# Angular signatures of monolayer and particulate contamination in total-reflection X-ray fluorescence

## Statement

A plane X-ray wave of wavelength $\lambda$ falls from vacuum on a flat, non-absorbing substrate at the glancing angle $\theta$, measured from the surface. With $\theta_c$ the critical angle of total reflection, define the reduced angle $X$ and the fringe period $D$ by

$$X=\frac{\sin\theta}{\sin\theta_c},\qquad D=\frac{\lambda}{2\sin\theta}. \tag{1}$$

The *yield* $Y$ of a contaminant is its mean fluorescence rate per atom, divided by the rate that the same atom would have in the incident wave alone. Under premises P1 to P4 below, three results hold.

**A. Atomic layer.** Atoms lying in the surface plane have the yield

$$Y_{\mathrm L}=\begin{cases}4X^2, & X\le 1,\\[4pt] \dfrac{4X^2}{\left(X+\sqrt{X^2-1}\right)^2}, & X\ge 1.\end{cases} \tag{2}$$

For a small critical angle the first line becomes $4(\theta/\theta_c)^2$. The yield rises from 0 to a peak of 4 at $\theta_c$ and then falls toward 1.

**B. Tall residue.** Let the atoms be spread in height with a normalised, single-peaked density of maximum $p_{\max}$, and call $h=1/p_{\max}$ the effective height. With $R$ the reflectivity of the substrate,

$$\left|Y-Y_\infty\right|\le\frac{2\sqrt R}{\pi}\,\frac{D}{h},\qquad Y_\infty=1+R. \tag{3}$$

Below the critical angle $R=1$, so a residue with $h\gg D$ has the constant yield 2. Above it, $Y_\infty$ falls toward 1 without a peak. The condition $h\gg D$ restricts the angle as well as the residue: $D$ diverges as $\theta\to0$, and the yield of a residue of fixed, bounded height then tends to zero.

**C. Mixture.** The curves $Y_{\mathrm L}$ and $Y_\infty$ cross once, at $X=1/\sqrt2$, where both equal 2. Below the critical angle, the signal of a layer together with a residue in the tall limit is a straight line in $X^2$. Its slope gives the amount in the layer and its intercept the amount in the residue.

## Premises and conventions

The surface is the plane $z=0$, with vacuum at $z>0$. The plane of incidence is the $xz$ plane, fields vary in time as $e^{-i\omega t}$, and $k=\omega/c=2\pi/\lambda$. SI units are used. Intensity means the squared modulus of the electric field divided by that of the incident wave.

**P1. Beam.** The incident wave is monochromatic and plane, with its electric field along $y$, parallel to the surface (s polarisation).

**P2. Substrate.** The substrate is a homogeneous, non-magnetic half-space with a sharp boundary. Its electrons, of number density $n_e$, charge $-e$ and mass $m_e$, respond as free, undamped charges. Its relative permittivity is therefore real:

$$\varepsilon=1-\frac{\omega_p^2}{\omega^2},\qquad \omega_p^2=\frac{n_e e^2}{\varepsilon_0 m_e},\qquad \omega>\omega_p. \tag{4}$$

**P3. Contaminant.** The contaminant atoms lie at $z\ge0$. They neither alter the exciting field nor absorb the fluorescence. Each atom emits independently, at a rate proportional to the intensity at its position (linear electric-dipole absorption).

**P4. Detection.** The detector views a fixed area of the surface, which the beam illuminates fully and uniformly at every angle. The detection efficiency is independent of $\theta$ and of the position of the atom.

## Proof

### Step 1. The wave equation and the critical angle

The electric field points along $y$ and does not depend on $y$, so it is free of divergence. Maxwell's equations then reduce in each medium to the Helmholtz equation $\nabla^2E+\varepsilon k^2E=0$, with $\varepsilon=1$ in vacuum. The structure is invariant along $x$, so all waves share the tangential wavenumber $k\cos\theta$. Writing $E=E_0\,u(z)\,e^{ikx\cos\theta}$, with $E_0$ the incident amplitude, gives

$$u''+k^2\left(\varepsilon-\cos^2\theta\right)u=0. \tag{5}$$

Define the critical angle by $\sin\theta_c=\omega_p/\omega$. In the substrate the bracket in (5) is then $\sin^2\theta-\sin^2\theta_c$, which changes sign at $\theta_c$. Introduce

$$q_c=k\sin\theta_c=\frac{\omega_p}{c},\qquad q=k\sin\theta=q_cX. \tag{6}$$

The normal wavenumber is $q$ in vacuum and $q'$ in the substrate, with $q'^2=q_c^2(X^2-1)$. By (1) and (6), $D=\pi/q=D_c/X$, where $D_c=\pi c/\omega_p$ is the period at the critical angle. At a given $X$ the period is thus fixed by the electron density and is independent of the photon energy.

### Step 2. The reflection coefficient

The solution with a unit wave travelling toward the surface is

$$u(z)=\begin{cases}e^{-iqz}+r\,e^{iqz}, & z\ge0,\\ t\,e^{-iq'z}, & z\le0.\end{cases} \tag{7}$$

For $X>1$ the transmitted wave must travel away from the surface, so $q'=q_c\sqrt{X^2-1}$. For $X<1$ it must stay bounded as $z\to-\infty$, so $q'=i\kappa$ with $\kappa=q_c\sqrt{1-X^2}$, and the field in the substrate decays as $e^{\kappa z}$.

The tangential electric and magnetic fields are continuous at the surface. The first is proportional to $u$ and, in non-magnetic media, the second to $u'$. Hence $1+r=t$ and $q(1-r)=q't$. Eliminating $t$ gives the Fresnel coefficient

$$r=\frac{q-q'}{q+q'}. \tag{8}$$

Below the critical angle put $X=\cos\psi$, with $0\le\psi\le\pi/2$. Then $\kappa=q_c\sin\psi$ and $q\pm q'=q_ce^{\pm i\psi}$, so that

$$r=e^{-2i\psi},\qquad \psi=\arccos X,\qquad R=|r|^2=1\qquad(X\le1). \tag{9}$$

The modulus of $r$ is constant in this range, while its phase runs from $-\pi$ at grazing incidence to 0 at the critical angle.

Above the critical angle $q'$ is real. The product of $X-\sqrt{X^2-1}$ and $X+\sqrt{X^2-1}$ is 1, so (8) becomes

$$r=\frac{1}{\left(X+\sqrt{X^2-1}\right)^2},\qquad R=r^2\qquad(X\ge1). \tag{10}$$

Here $r$ is positive and decreases monotonically from 1, tending to 0 for large $X$.

### Step 3. The standing wave

By (7), the intensity at height $z\ge0$ is

$$I(z)=|u|^2=1+R+2\operatorname{Re}\left(r\,e^{2iqz}\right). \tag{11}$$

The first two terms are the intensities of the incident and reflected waves. The third is their interference, whose period in $z$ is $\pi/q=D$. Below the critical angle, (9) turns this into

$$I(z)=2+2\cos(2qz-2\psi)=4\cos^2(qz-\psi). \tag{12}$$

The intensity oscillates between 0 and 4 about the mean value 2. The lowest antinode lies at $z=\psi/q=(\psi/\pi)D$. As the angle rises from zero to $\theta_c$, this antinode moves from half a period above the surface down to the surface itself.

### Step 4. From intensity to count rate

Let $\Phi$ be the incident photon flux per unit area normal to the beam, and $\sigma$ the cross-section for producing the detected fluorescence line. By P3 an atom at height $z$ emits at the rate $\Phi\sigma I(z)$. Let there be $N$ atoms per unit surface area, with a height density $p(z)$ normalised to $\int p\,dz=1$. By P4, with viewed area $A$ and efficiency $\eta$, the count rate is

$$C=KNY,\qquad K=\eta A\Phi\sigma,\qquad Y=\int_0^\infty p(z)\,I(z)\,dz. \tag{13}$$

The factor $K$ is independent of the angle, because the same atoms are viewed and the same flux falls on them at every $\theta$. Inserting (11) gives

$$Y=1+R+2\operatorname{Re}\left[r\,F(2q)\right],\qquad F(Q)=\int_0^\infty p(z)\,e^{iQz}\,dz. \tag{14}$$

The form of the contamination therefore enters through one Fourier component of its height distribution, the one whose period is $D$.

### Step 5. The atomic layer

If all atoms lie at $z=0$, then $F=1$ and (14) gives $Y_{\mathrm L}=|1+r|^2$. Below the critical angle, (9) yields

$$Y_{\mathrm L}=2+2\cos2\psi=4\cos^2\psi=4X^2.$$

Above it, (8) gives $1+r=2q/(q+q')=2X/(X+\sqrt{X^2-1})$, whose square is the second line of (2). Since $r$ decreases from 1 toward 0 in that range, $Y_{\mathrm L}$ decreases from 4 toward 1. The coverage enters (13) through $N$ and leaves $Y$ unchanged, so every fraction of a monolayer has the same angular curve.

To pass from sines to angles, write

$$\frac{X}{\theta/\theta_c}=\frac{(\sin\theta)/\theta}{(\sin\theta_c)/\theta_c}.$$

The function $(\sin\theta)/\theta$ decreases on $(0,\pi/2)$, so for $\theta\le\theta_c$ this ratio lies between 1 and $\theta_c/\sin\theta_c$. Consequently $4X^2$ exceeds $4(\theta/\theta_c)^2$ by a relative amount of at most

$$\left(\frac{\theta_c}{\sin\theta_c}\right)^2-1=\frac{\theta_c^2}{3}+O(\theta_c^4), \tag{15}$$

with $\theta_c$ in radians. This proves A.

The meaning of "in the surface plane" follows from expanding the cosine in (12):

$$I(z)=4X^2\left[\cos qz+\sqrt{1-X^2}\,\frac{\sin qz}{X}\right]^2. \tag{16}$$

To first order in $z$ this is $4X^2(1+2\kappa z)$. Since $\kappa\le q_c$ and $q\le q_c$, a layer at height $a$ follows the first line of (2) when $2q_ca\ll1$.

### Step 6. The tall residue

Extend $p$ by zero to negative $z$. Single-peaked means that $p$ does not decrease up to its maximum $p_{\max}$ and does not increase beyond it, vanishing at infinity. Integrate (14) by parts, counting any jumps of $p$ in the differential $dp$. The boundary terms vanish, and

$$F(Q)=\frac{i}{Q}\int e^{iQz}\,dp(z),\qquad |F(Q)|\le\frac1Q\int|dp|=\frac{2p_{\max}}{Q}. \tag{17}$$

The last equality holds because $p$ rises by $p_{\max}$ in total and falls by the same amount. With $Q=2q$ and $h=1/p_{\max}$, the bound reads $|F(2q)|\le1/(qh)$. Equation (14) then gives

$$|Y-(1+R)|\le2|r|\,|F(2q)|\le\frac{2\sqrt R}{qh}. \tag{18}$$

This is (3), since $q=\pi/D$. Below the critical angle, the yield is within a chosen tolerance $\Delta$ of 2 throughout the range

$$\frac{2}{q_ch\,\Delta}\le X\le1. \tag{19}$$

Above the critical angle, (10) shows that $Y_\infty=1+r^2$ decreases monotonically from 2 toward 1.

For the opposite limit, hold the residue fixed and let $X\to0$. The bracket in (16) tends to $1+q_cz$, uniformly over any bounded range of heights. Thus

$$\lim_{X\to0}\frac{Y}{4X^2}=\int_0^\infty p(z)\,(1+q_cz)^2\,dz. \tag{20}$$

The yield of every residue of bounded height vanishes as $X^2$, which completes the proof of B.

The plateau is produced by the spread of heights. A sheet of atoms at a single height $z_0$ has $|F|=1$ however large $z_0$ is, and its yield is the oscillating function $I(z_0)$ of (12).

### Step 7. Two shapes in closed form

For upright columns of constant cross-section and height $h$, the density is $p=1/h$ on $0<z<h$, so the effective height equals the geometrical one. Direct integration gives

$$F(2q)=\frac{e^{2iqh}-1}{2iqh}=e^{iqh}\,\frac{\sin qh}{qh}.$$

With (9), (10) and (14), the yield is

$$Y_{\mathrm{col}}=\begin{cases}2+2\cos(qh-2\psi)\,\dfrac{\sin qh}{qh}, & X\le1,\\[8pt] 1+r^2+r\,\dfrac{\sin2qh}{qh}, & X\ge1.\end{cases} \tag{21}$$

This tends to $Y_{\mathrm L}$ as $qh\to0$ and to $Y_\infty$ as $qh\to\infty$. The limit (20) takes the value $1+q_ch+(q_ch)^2/3$.

For homogeneous spheres of diameter $d$ resting on the surface, the slice at height $z$ has the area $\pi z(d-z)$. Division by the volume $\pi d^3/6$ gives $p=6z(d-z)/d^3$, whose maximum at $z=d/2$ makes $h=2d/3$. With $w=z-d/2$, two integrations by parts give

$$F(2q)=e^{iqd}\,\frac{6}{d^3}\int_{-d/2}^{d/2}\left(\frac{d^2}{4}-w^2\right)\cos2qw\,dw=3e^{iqd}\,\frac{\sin qd-qd\cos qd}{(qd)^3}.$$

Below the critical angle, therefore,

$$Y_{\mathrm{sph}}=2+6\cos(qd-2\psi)\,\frac{\sin qd-qd\cos qd}{(qd)^3}. \tag{22}$$

Both shapes approach the same plateau. The envelope of the deviation falls as $(qh)^{-1}$ for columns and as $(qd)^{-2}$ for spheres.

### Step 8. The crossing and the separation of a mixture

The difference of the two limiting yields is

$$Y_{\mathrm L}-Y_\infty=|1+r|^2-1-|r|^2=2\operatorname{Re}(r).$$

Above the critical angle this is positive by (10). Below it, it equals $2\cos2\psi=2(2X^2-1)$, which has the single zero $X=1/\sqrt2$. Both yields are 2 there, so at this angle half of $C/K$ is the total number of atoms per unit area, however they are divided between a layer and a residue in the tall limit.

Intermediate heights depart from this common value. At the crossing $\psi=\pi/4$, and (21) becomes

$$Y_{\mathrm{col}}=2+\frac{2\sin^2qh}{qh}\qquad\left(X=1/\sqrt2\right). \tag{23}$$

This attains the bound (18) whenever $qh$ is an odd multiple of $\pi/2$, so the constant in (3) cannot be lowered. On $0<qh<\pi$ the expression has one stationary point, given by $\tan qh=2qh$. Its root is $qh=$ 1.17, where $Y_{\mathrm{col}}=$ 3.45. This is the greatest value, because for $qh\ge\pi$ the yield is at most $2+2/\pi$.

Now let $N_{\mathrm L}$ atoms per unit area lie in the layer and $N_{\mathrm P}$ in particles. By P3 their signals add. Below the critical angle and in the tall limit, the calibrated signal $S=C/K$ is

$$S=4N_{\mathrm L}X^2+2N_{\mathrm P}. \tag{24}$$

This is the straight line of statement C, with slope $4N_{\mathrm L}$ and intercept $2N_{\mathrm P}$, and the proof is complete.

Signals $S_1$ and $S_2$ at two angles $X_1<X_2\le1$ give two linear equations of the form (24). Their solution provides the estimates

$$\hat N_{\mathrm L}=\frac{S_2-S_1}{4(X_2^2-X_1^2)},\qquad \hat N_{\mathrm P}=\frac{X_2^2S_1-X_1^2S_2}{2(X_2^2-X_1^2)}. \tag{25}$$

For particles of finite height the yields are $2+\Delta_1$ and $2+\Delta_2$, so each $S_j$ contains the extra term $N_{\mathrm P}\Delta_j$. By (18), $|\Delta_j|\le b_j=2/(q_chX_j)$. Substitution in (25) and the triangle inequality give

$$|\hat N_{\mathrm L}-N_{\mathrm L}|\le N_{\mathrm P}\,\frac{b_1+b_2}{4(X_2^2-X_1^2)},\qquad |\hat N_{\mathrm P}-N_{\mathrm P}|\le N_{\mathrm P}\,\frac{X_2^2b_1+X_1^2b_2}{2(X_2^2-X_1^2)}. \tag{26}$$

## Numerical illustration: a fraction of an Fe monolayer on Si

Consider a model of iron on silicon excited by W Lβ radiation, obeying P1 to P4. An assumed photon energy of 9.7 keV stands for the exciting line, and an assumed electron density of 7 × 10²³ cm$^{-3}$ for the substrate. A full monolayer is assumed to hold 10¹⁵ atoms per square centimetre, and the iron layer an assumed fraction 0.002 of this, so that $N_{\mathrm L}=$ 2.0 × 10¹² cm$^{-2}$. A further assumed 3 × 10¹² iron atoms per square centimetre are held in columns of assumed height 250 nm. All results below belong to this model.

Equations (4) and (6) give $\lambda=$ 0.128 nm, $\theta_c=$ 0.184°, $q_c=$ 0.157 nm$^{-1}$ and $D_c=$ 20.0 nm. The columns have $q_ch=$ 39.4. By (15), the forms $4X^2$ and $4(\theta/\theta_c)^2$ differ by a relative amount of at most 3.4 × 10⁻⁶. The table follows from (1), (2), (3) and (21).

| $X$ | $\theta$ (degrees) | $D$ (nm) | $Y_{\mathrm L}$ | $Y_{\mathrm{col}}$ | $Y_\infty$ | Bound (3) |
|---|---|---|---|---|---|---|
| 0.01 | 0.00184 | 1995.4 | 4.00 × 10⁻⁴ | 0.216 | 2 | 5.08 |
| 0.3 | 0.0551 | 66.5 | 0.360 | 2.115 | 2 | 0.169 |
| $1/\sqrt2$ | 0.130 | 28.2 | 2 | 2.013 | 2 | 0.0719 |
| 0.9 | 0.165 | 22.2 | 3.24 | 2.043 | 2 | 0.0565 |
| 1 | 0.184 | 20.0 | 4 | 1.995 | 2 | 0.0508 |
| 1.1 | 0.202 | 18.1 | 1.99 | 1.160 | 1.170 | 0.0190 |
| 2 | 0.367 | 10.0 | 1.15 | 1.005 | 1.005 | 0.00182 |

In the first row the period exceeds the column height, and the column yield is less than half the plateau value. From the second row to the critical angle the layer yield grows by a factor of 11.1, while the column yield stays within 0.169 of 2.

At $X_1=$ 0.3 and $X_2=$ 0.9, the model signals $S=N_{\mathrm L}Y_{\mathrm L}+N_{\mathrm P}Y_{\mathrm{col}}$ are $S_1=$ 7.07 × 10¹² cm$^{-2}$ and $S_2=$ 1.26 × 10¹³ cm$^{-2}$. Inverting them with (25), which uses no knowledge of the height, returns $\hat N_{\mathrm L}=$ 1.92 × 10¹² cm$^{-2}$, a monolayer fraction of 0.00192, and $\hat N_{\mathrm P}=$ 3.19 × 10¹² cm$^{-2}$. The relative errors are −3.8 % and 6.2 %, smaller in magnitude than the respective bounds of 12 % and 9.9 % from (26).

At the crossing angle of 0.130°, the single reading $S/2$ gives a total of 5.02 × 10¹² cm$^{-2}$, against the true 5.00 × 10¹² cm$^{-2}$. If the columns instead had the height 10.5 nm, at which (23) is greatest, the same reading would overcount the iron in them by a factor of 1.72.

The layer yield climbs to a sharp peak of 4 at the critical angle, whereas the yield of the 250 nm columns rises from zero at very small angles and then oscillates closely about the tall limit $Y_\infty$. The curves show (2), (21) and $Y_\infty=1+R$ against $X$ for the model substrate, with $q_c=$ 0.157 nm$^{-1}$. At $X=1/\sqrt2$, where the two limiting curves cross at 2, columns of height 10.5 nm lie well above both, with a yield of 3.45.

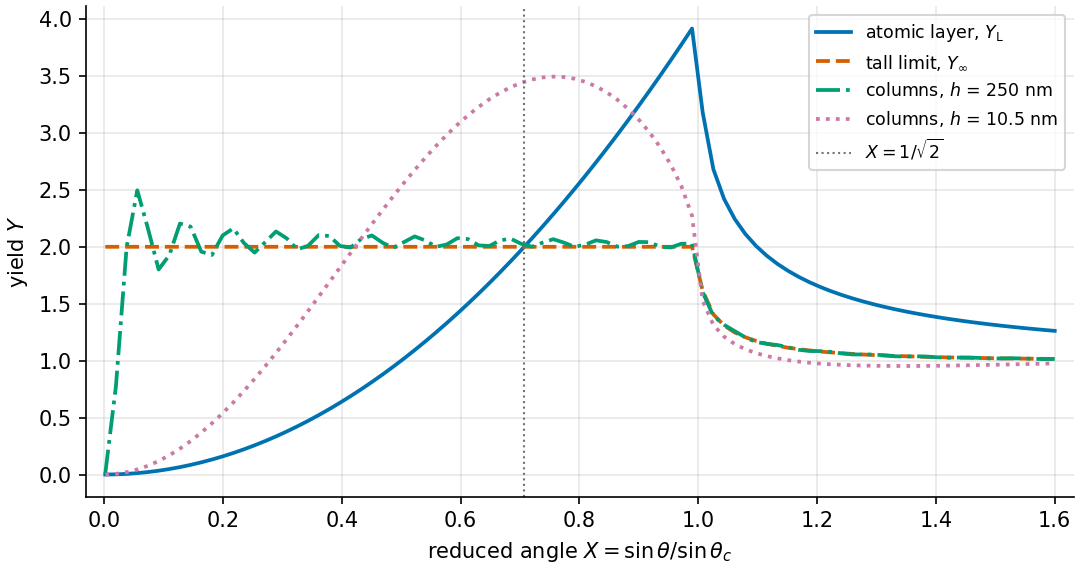

